Hi Nayeli,

No, you don't need a new field limit for the second mass pair. Keep the one you have: at the same field, both pairs give the same tunnelling exponent $S$ (the probability goes as $e^{-S}$). Compare the lowest points of the two curves in panel (b).

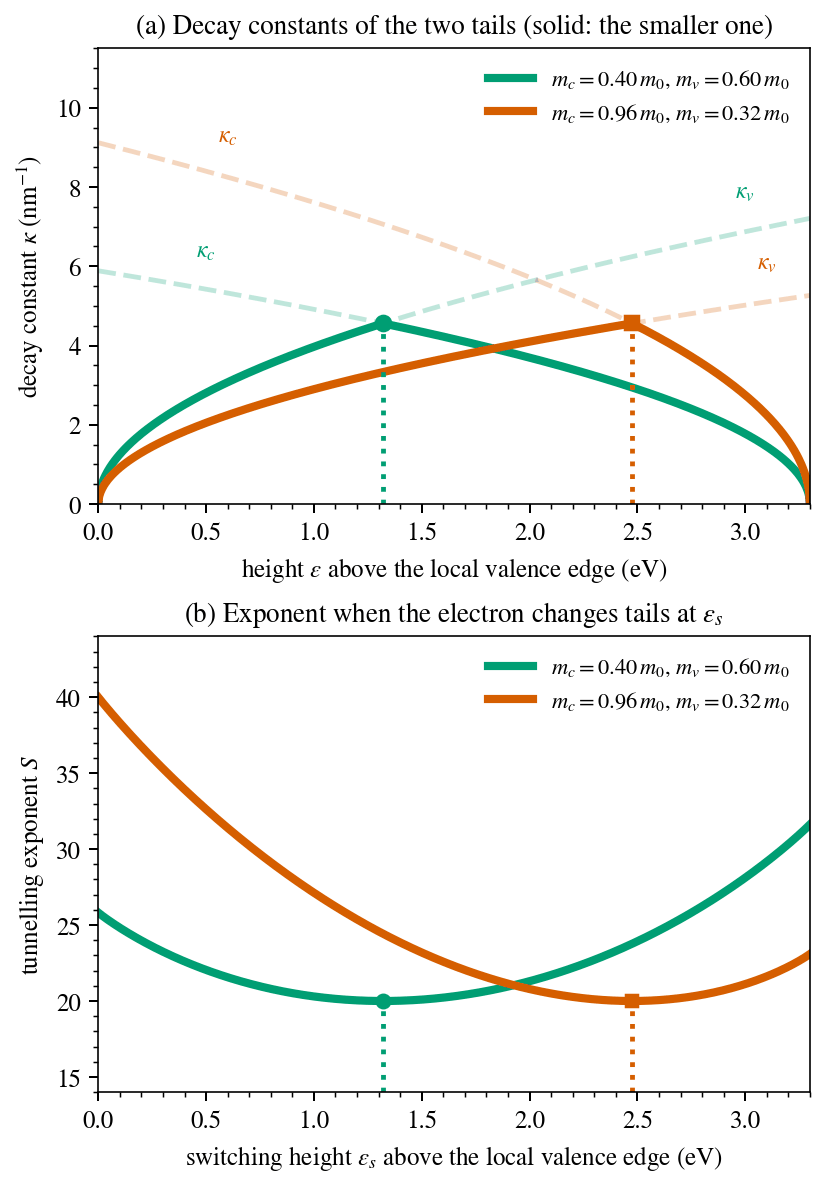

The reason is in panel (a). An electron crossing this indirect gap first decays along the valence tail, then changes to the conduction tail with a phonon's help. The cheapest place to change is where the two decay constants are equal, at the marker. The solid "roof" is therefore the best route, and the area under it, times $2/(eF)$, is the exponent ($eF$ is the force from the field).

Now draw a box around each side of a roof, from the band edge to the dotted line and up to the peak. Each side is a square-root arc, which fills exactly two thirds of its box. Together the boxes always span the whole gap, so sliding the peak sideways leaves the area alone. Only its height counts.

You can check this with a ruler. Read the peak height $\kappa_\mathrm{peak}$ and put it into

$$S=\frac{2}{eF}\cdot\frac{2}{3}\,\kappa_\mathrm{peak}E_g,$$

with $E_g=3.3$ eV and $eF=1.0$ eV/nm. You should land on the minima in (b).

For any other pair, compute $m_cm_v/(m_c+m_v)$. If it comes to $0.24\,m_0$, as it does for both of these, the peak height is unchanged and so is the limit.

One caution if you need leakage current as well: equal exponents don't mean equal rates. With the same phonon coupling and number of valleys, the orange pair leaks about 1.4 times as much, through the prefactor. All this is for a model crystal with parabolic tails in a uniform field, neglecting the phonon's energy.

Best,
Tomasz